# The lasso prediction bound and a factor of two in the penalty

## The model

**Lecturer:** Take $n$ = 80 SiC wafers and $p$ = 600 epitaxy variables. The response $y_i$ is the decimal logarithm of wafer $i$'s leakage current divided by a known reference current, so it is measured in decades. Assume

$$y=X\beta+\varepsilon ,$$

where $X$ is a fixed dimensionless $n\times p$ matrix with columns scaled to $\|X_j\|^2=n$, and the $\varepsilon_i$ are independent Gaussians of mean zero and standard deviation $\sigma$. Here $\|\cdot\|$ is the Euclidean norm and $\|b\|_1=\sum_j|b_j|$. We use the assumed values $\sigma$ = 0.2 and $\|\beta\|_1$ = 0.6 decades, so our numbers belong to this model and not to SiC itself.

For an estimate $b$ define

$$\Delta=b-\beta,\qquad M(b)=\frac{\|X\Delta\|^2}{n},\qquad z=\frac{X^{\mathsf T}\varepsilon}{n}.$$

$M$ is the mean squared prediction error, measured against the noise-free response on these same wafers. The $z_j$ are jointly Gaussian with mean zero and covariances $\sigma^2X_j^{\mathsf T}X_k/n^2$, so each has standard deviation $\sigma/\sqrt n$. For an allowed failure probability $\delta$ = 0.05, put

$$t=\sqrt{2\ln(2p/\delta)},\qquad \lambda_0=\frac{\sigma t}{\sqrt n}.$$

This gives $t$ = 4.49 and $\lambda_0$ = 0.100 decades.

## The wrong attempt

**Lecturer:** Your attempt reaches a wrong conclusion, so number its lines for checking.

**Student:** I take $\tilde b$ to minimize the mean squared residual plus the penalty,

$$G(b)=\frac1n\|y-Xb\|^2+\lambda_0\|b\|_1. \tag{W1}$$

For the comparison of $\tilde b$ with $\beta$, I quote the basic inequality of the lasso,

$$\tfrac12M(\tilde b)\le z^{\mathsf T}\Delta+\lambda_0\big(\|\beta\|_1-\|\tilde b\|_1\big). \tag{W2}$$

With probability at least $1-\delta$, every $|z_j|$ is at most $\lambda_0$, and then

$$z^{\mathsf T}\Delta\le\lambda_0\big(\|\tilde b\|_1+\|\beta\|_1\big). \tag{W3}$$

The terms in $\|\tilde b\|_1$ cancel, leaving

$$M(\tilde b)\le4\lambda_0\|\beta\|_1. \tag{W4, wrong}$$

So the coefficient 0.100 in $G$ guarantees (W4) with probability at least 95%, for every $\beta$ and every design with our scaling.

## The symptom

**Lecturer:** Set $\beta=0$, so that no epitaxy variable affects leakage. Then (W4) promises $M=0$, a fit $X\tilde b$ that vanishes, with that same probability. Now move a single coefficient $b_j$ from zero to $u$. Since $y=\varepsilon$, your objective changes by

$$u^2-2z_ju+\lambda_0|u|.$$

If $|z_j|>\lambda_0/2$, the choice $u=\operatorname{sign}(z_j)\,(|z_j|-\lambda_0/2)$ makes this change equal to $-(|z_j|-\lambda_0/2)^2$, which is negative. Any $b$ with $Xb=0$ has $G(b)\ge G(0)$, so the minimizer must then have $M>0$.

**Student:** But $\lambda_0/2$ is still 2.25 standard deviations. One variable crosses that with probability

$$q=\operatorname{erfc}\!\left(\frac{t}{2\sqrt2}\right),$$

or 2.47%, which is below $\delta$.

**Lecturer:** You have 600 variables, and one crossing is enough. The expected number of crossings is $pq$ = 14.8.

**Student:** The columns cannot all be orthogonal when $p>n$. With correlated columns, the crossings could bunch into a few unlucky data sets.

**Lecturer:** You claimed every design, so one design refutes you. Assume a test design in which 80 columns are mutually orthogonal and the rest are arbitrary. The $z_j$ of the orthogonal columns are independent, so

$$P(M>0)\ge1-(1-q)^n,$$

which is 86.5%. That is the symptom: given pure noise, your fit names at least one leakage driver in most data sets.

## The faulty line

**Student:** Yet $1/n$ and $1/(2n)$ differ by a constant factor, and a positive factor cannot move a minimizer.

**Lecturer:** That holds when the factor multiplies the whole objective. Define

$$F_\lambda(b)=\frac1{2n}\|y-Xb\|^2+\lambda\|b\|_1 .$$

Then $G=2F_{\lambda_0/2}$, so you solved the problem with half the penalty. To see where that enters, insert $y-Xb=\varepsilon-X\Delta$ and expand:

$$\frac{\|y-Xb\|^2-\|y-X\beta\|^2}{2n}=\tfrac12M(b)-z^{\mathsf T}\Delta. \tag{1}$$

Hence $G(\tilde b)\le G(\beta)$ gives

$$\tfrac12M(\tilde b)\le z^{\mathsf T}\Delta+\frac{\lambda_0}{2}\big(\|\beta\|_1-\|\tilde b\|_1\big). \tag{2}$$

The faulty line is (W2). It belongs to the $1/(2n)$ loss, while (W1) uses the $1/n$ loss.

**Student:** Could (W2) be true anyway, by some other argument?

**Lecturer:** Try a single predictor with $\beta=0$ and $z=3\lambda_0/4$, so that $\tilde b=\lambda_0/4$. The left side of (W2) is $\lambda_0^2/32$ and the right side is $-\lambda_0^2/16$, so it is false.

**Student:** Then I combine (2) with (W3) and accept a larger constant.

**Lecturer:** You get $M\le\lambda_0\|\tilde b\|_1+3\lambda_0\|\beta\|_1$, and the term in $\|\tilde b\|_1$ survives. No constant replacing the 4 can rescue (W4), because its right side stays zero at $\beta=0$.

## The mended derivation

**Lecturer:** Let $\hat b$ be any minimizer of $F_\lambda$, with $\lambda\ge\lambda_0$. From $F_\lambda(\hat b)\le F_\lambda(\beta)$ and (1),

$$\tfrac12M(\hat b)\le z^{\mathsf T}\Delta+\lambda\big(\|\beta\|_1-\|\hat b\|_1\big). \tag{3}$$

Next bound the noise. A standard Gaussian $Z$ has $E\,e^{aZ}=e^{a^2/2}$, so for $a>0$ Markov's inequality gives $P(Z>a)\le e^{-a^2}E\,e^{aZ}=e^{-a^2/2}$. Summing over both signs and all $p$ columns,

$$P\Big(\max_j|z_j|>\lambda\Big)\le2p\exp\!\left(-\frac{n\lambda^2}{2\sigma^2}\right). \tag{4}$$

The right side equals $\delta$ at $\lambda=\lambda_0$ and decreases as $\lambda$ grows.

**Student:** Doesn't that sum need independent columns?

**Lecturer:** No, the probability of a union is at most the sum of the probabilities, whatever the correlations. When every $|z_j|\le\lambda$, the triangle inequality gives

$$z^{\mathsf T}\Delta\le\lambda\|\Delta\|_1\le\lambda\big(\|\hat b\|_1+\|\beta\|_1\big).$$

In (3) the terms in $\|\hat b\|_1$ now cancel, leaving $M/2\le2\lambda\|\beta\|_1$. At $\lambda=\lambda_0$, with probability at least $1-\delta$,

$$\boxed{\;\frac{\|X(\hat b-\beta)\|^2}{n}\le4\lambda_0\|\beta\|_1,\qquad\lambda_0=\sigma\sqrt{\frac{2\ln(2p/\delta)}{n}}\;} \tag{5}$$

**Student:** And if I keep my $1/n$ loss?

**Lecturer:** Call its penalty coefficient $\mu$. Your objective is then $2F_{\mu/2}$, so choose $\mu=2\lambda_0$. You obtain the same minimizers, and (5) reads $M\le2\mu\|\beta\|_1$.

## The size of the error

**Lecturer:** Your coefficient was too small by a factor of two. With the mended one, each variable crosses the threshold with probability $q_0=\operatorname{erfc}(t/\sqrt2)$, and the union bound limits the chance of any crossing to $pq_0$.

| Quantity, with the $1/n$ loss | Wrong, $\mu=\lambda_0$ | Mended, $\mu=2\lambda_0$ |
|---|---|---|
| Coefficient $\mu$, decades | 0.100 | 0.201 |
| Threshold $\mu/2$, in units of $\sigma/\sqrt n$ | 2.25 | 4.49 |
| Expected number of crossings | 14.8 | 0.00425 |
| $P(M>0)$ at $\beta=0$, test design | at least 86.5% | at most 0.425% |

At $\beta=0$ on the test design, your failure probability is at least 17 times the $\delta$ you promised.

**Student:** How can a factor of two do that much?

**Lecturer:** The threshold enters the exponent of (4) squared. Halving it turns the right side from $\delta$ into $2p\,(\delta/2p)^{1/4}$ = 96.4, which exceeds one and guarantees nothing.

The top curve, the right side of (4) at $\lambda=\mu/2$, falls from 96.4 at your choice $\mu=\lambda_0$, the left edge of the plot, to exactly $\delta$ at the mended $\mu=2\lambda_0$. Below it run the expected number of crossings and the lower bound for the test design, all with $n$ = 80, $p$ = 600 and $\delta$ = 0.05 held fixed. At $\beta=0$, the probability $P(M>0)$ on that design lies between these two lower curves, far above $\delta$ for your coefficient and well below it for the mended one.

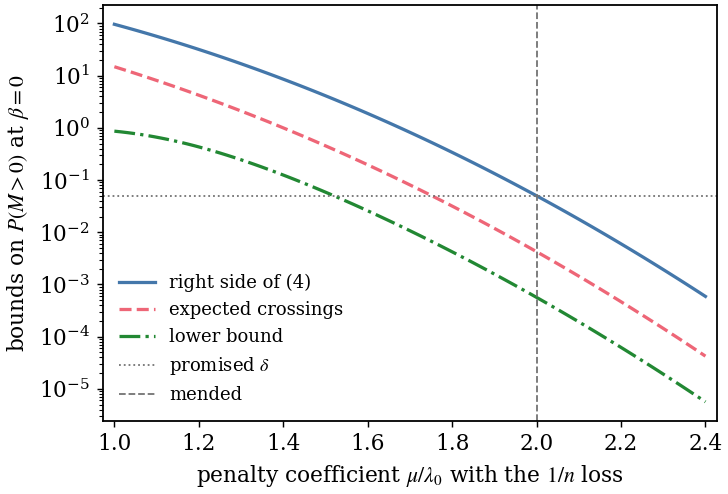

**Student:** Then suppose I mix the conventions the other way and put $2\lambda_0$ into the $1/(2n)$ loss.

**Lecturer:** The proof holds, since $\lambda\ge\lambda_0$, but the bound doubles. For our assumed $\|\beta\|_1$, (5) gives $M\le$ 0.241 squared decades, a root-mean-square error of at most 0.491 decades. The reverse slip gives $M\le$ 0.482 squared decades.

**Student:** Even the mended bound exceeds the noise variance, 0.040 squared decades. My fit might do better than that bound for this particular $\beta$.

**Lecturer:** It might, since the counterexample refutes your guarantee for every $\beta$ without ranking the two fits at each $\beta$. The bound (5) covers every design with our scaling, and it falls as $n^{-1/2}$ at fixed $p$, $\delta$, $\sigma$ and $\|\beta\|_1$. It drops to $\sigma^2$ or below when

$$n\ge32\ln(2p/\delta)\,\frac{\|\beta\|_1^2}{\sigma^2},$$

which here means 2905 wafers.

**Student:** Would a small $M$ then identify the variable that causes the leakage?

**Lecturer:** Not under these premises. If two columns of $X$ are identical, moving weight from one coefficient to the other leaves $Xb$ and $M$ unchanged. The bound controls the predicted log leakage on these wafers, and it cannot tell those two variables apart.